# How muons helped to find the spin of the quark

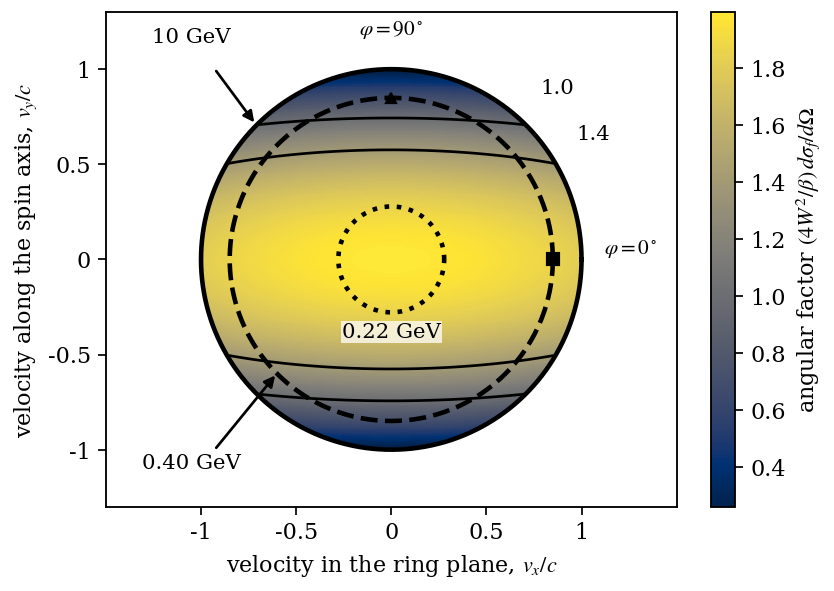

In the 1970s, physicists at electron–positron storage rings saw sprays of particles and suspected that each began as a quark and an antiquark. Quarks never reach a detector alone, so how could anyone check their spin? Part of the answer came from the directions of the sprays, with muons as the reference.

## Reading the disc

Picture yourself looking along the beams. An electron and a positron annihilate, and a muon pair flies out. Each point of the disc gives the sideways velocity of one muon: horizontally in the plane of the ring, vertically along the axis of the beam spins. A muon leaving along the beam line has no sideways velocity and sits at the centre.

The circles add the energy. At a given total energy every muon has the same speed, and those leaving at right angles to the beams lie on the circle for that energy. Muons at other angles lie inside it. At 0.22 GeV, barely enough to create the pair, the circle is small. At 10 GeV it almost reaches the speed of light.

The colour adds the preference for direction. It shows the angular factor $F$, calculated for annihilation through a single photon, in the lowest order of the theory. The full rate contains a further factor that depends on energy, so compare colours around one circle, not rates between circles.

With unpolarized beams, the colour would depend only on distance from the centre. Here it fades quickly upwards and hardly at all sideways. That is the work of the beam spins. In a storage ring, electrons and positrons gradually polarize themselves as they radiate, with their spins perpendicular to the ring plane and opposite to each other. If $P$ is the degree of polarization of each beam, and velocities are in units of $c$,

$$F = 2-(1-P^2)\,v_x^2-(1+P^2)\,v_y^2 .$$

Polarization weakens the fall in one direction and strengthens it in the other by the same amount. The total number of muons stays the same; only their directions are redistributed.

## From a pattern to a measurement

The black contour lines let you recover the polarization. Follow the upper line marked 1.0 to the vertical axis, where $v_x=0$, and read its height $v_y$. There $F=1$, so

$$P^2=\frac{1}{v_y^2}-1 .$$

Your reading should give a $P$ close to 0.9. Muons can do the same job in an experiment: their spin is known, so the unevenness of their directions reveals how polarized the beams are.

The energy must be high enough, though. The dotted circle crosses no contour and is yellow all the way round, so slow muons carry almost no trace of the beam spins. On the dashed circle, compare the square with the triangle using the colour bar. The ratio of the two values tells you how many muons leave in the ring plane for each one that leaves along the spin axis, for equal small ranges of direction. It lies between two and three.

Now go out to the 10 GeV circle, where the contrast is strongest, and imagine replacing the muons by fast particles without spin. At right angles to the beams, their rate is proportional to

$$1-P^2\cos 2\varphi ,$$

where $\varphi$ is the angle marked around the disc. For $P=0.9$ this gives $1-0.81=0.19$ in the ring plane and $1+0.81=1.81$ along the spin axis. Check the colours at the right and at the top of the outer circle: for muons, the bright and dark places are the other way round.

This reversal made the pattern valuable. At the SPEAR ring in California, in 1975, muon pairs served to determine the beam polarization, while the sprays of other particles were studied in the same beams. The sprays favoured the ring plane, as muons do. Spinless parents would have favoured the spin axis. The result supported the idea that the sprays began as particles of spin ½, as quarks were expected to be, although no detector had caught a quark on its own.